How much charge must be added to a graphene sheet to raise its Fermi energy by a small amount? Per unit area and unit voltage, the answer is the quantum capacitance, $C_Q=e^2\,dn/dE_F$, where $n$ is the electron density. It can be estimated at $E_F=0.10$ eV from the allowed wave vectors of a periodic square sheet, drawn here around one valley for straight bands at zero temperature.

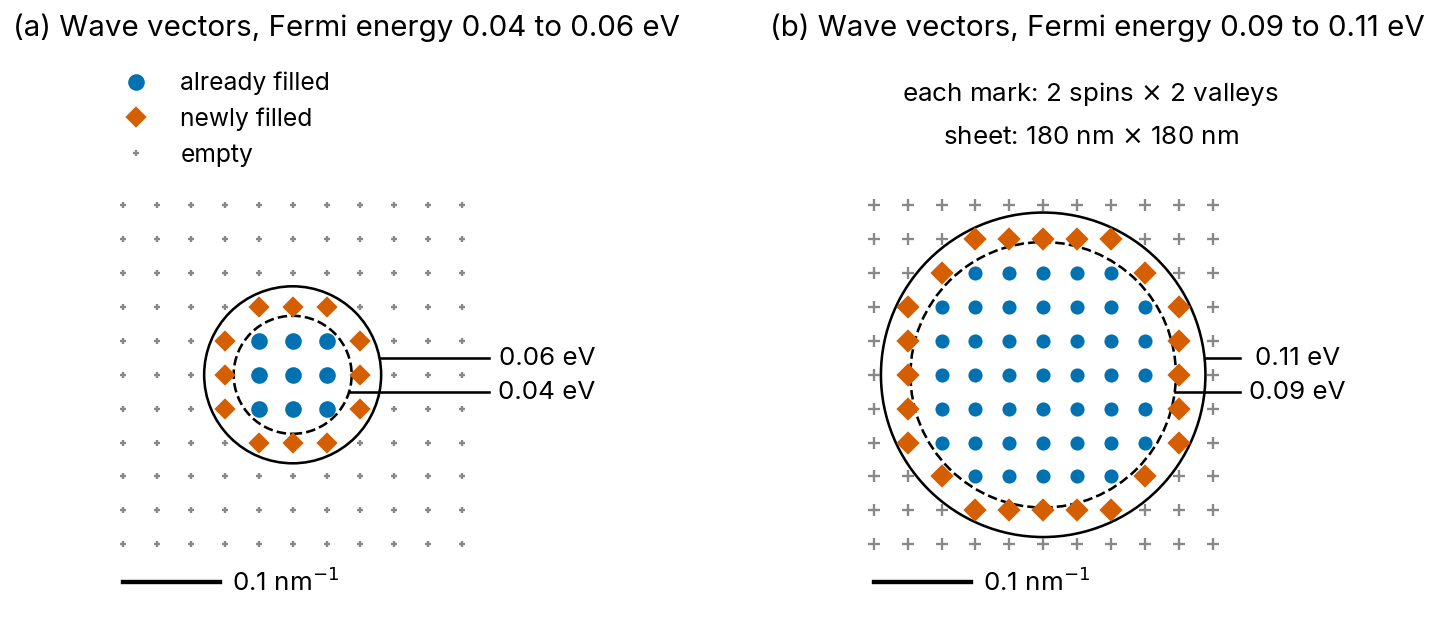

**By counting**

The orange diamonds in panel (b) are the states filled as $E_F$ rises from 0.09 to 0.11 eV, a window centred on the energy we want. Each diamond holds four electrons, so with $L=180$ nm and $\Delta E=0.02$ eV it contributes

$$\frac{4e^2}{L^2\,\Delta E}=0.099\ \mu\mathrm{F/cm^2}.$$

Count the diamonds and multiply.

The count is an exact integer, but the estimate is not exact. Look at the four diamonds straight above, below, left and right of the centre: they sit almost on the dashed circle. Slide the whole window up by 2 meV, and the dashed circle swallows all four, while the solid circle still reaches no new mark. The estimate drops by $4\times0.099\approx0.4\ \mu\mathrm{F/cm^2}$, although the density of states of a large sheet would have risen by 2%. That jump is a fair measure of the graininess of the count.

**By ruler**

The circles themselves are free of this graininess. Lay the scale bar across the solid circle in (b): the diameter is about $3.3\pm0.1$ bars, so the radius at $E_1=0.11$ eV is

$$k_1=0.165\pm0.005\ \mathrm{nm^{-1}}.$$

For straight bands, the radius is proportional to the energy measured from the band touching point. One radius therefore fixes the slope:

$$\hbar v=\frac{E_1}{k_1}=\frac{0.11\ \mathrm{eV}}{0.165\ \mathrm{nm^{-1}}}=0.667\ \mathrm{eV\,nm},$$

with $v$ the band velocity. Two spins and two valleys give $n=k_F^2/\pi$, where $k_F=E_F/(\hbar v)$ is the disc's radius. Differentiating,

$$C_Q=\frac{2e^2E_F}{\pi(\hbar v)^2}.$$

At $E_F=0.10$ eV, the density of states is $0.143\ \mathrm{eV^{-1}\,nm^{-2}}$, and

$$C_Q=2.3\pm0.1\ \mu\mathrm{F/cm^2}.$$

The 3% reading error in the radius doubles to 6%, because the capacitance depends on its square. Your diamond count should give a value inside this range, closer than its own graininess entitles it to be.

The ruler wins because it uses the straightness of the bands to turn one large radius into a derivative. Measuring the narrow ring directly would be less forgiving: its area is a difference between two discs, so small independent errors in their radii become a large fractional error. The count needs no assumption about the band's shape, but pays for that freedom with coarse steps. A larger sheet would pack the marks more closely and reduce the graininess.

**What the number means for a gate**

A gate insulator acts in series with $C_Q$. To match the ruler estimate, silicon dioxide, with relative permittivity 3.9, would need a thickness of

$$d=\frac{3.9\,\varepsilon_0}{C_Q}\approx1.5\pm0.1\ \mathrm{nm}.$$

At that thickness, half of any small change in gate voltage around this Fermi energy goes into filling the band, and half into the field in the oxide. The quoted error covers only the reading of the circle; a different band velocity would shift $C_Q$ as $1/v^2$ and the matching thickness as $v^2$.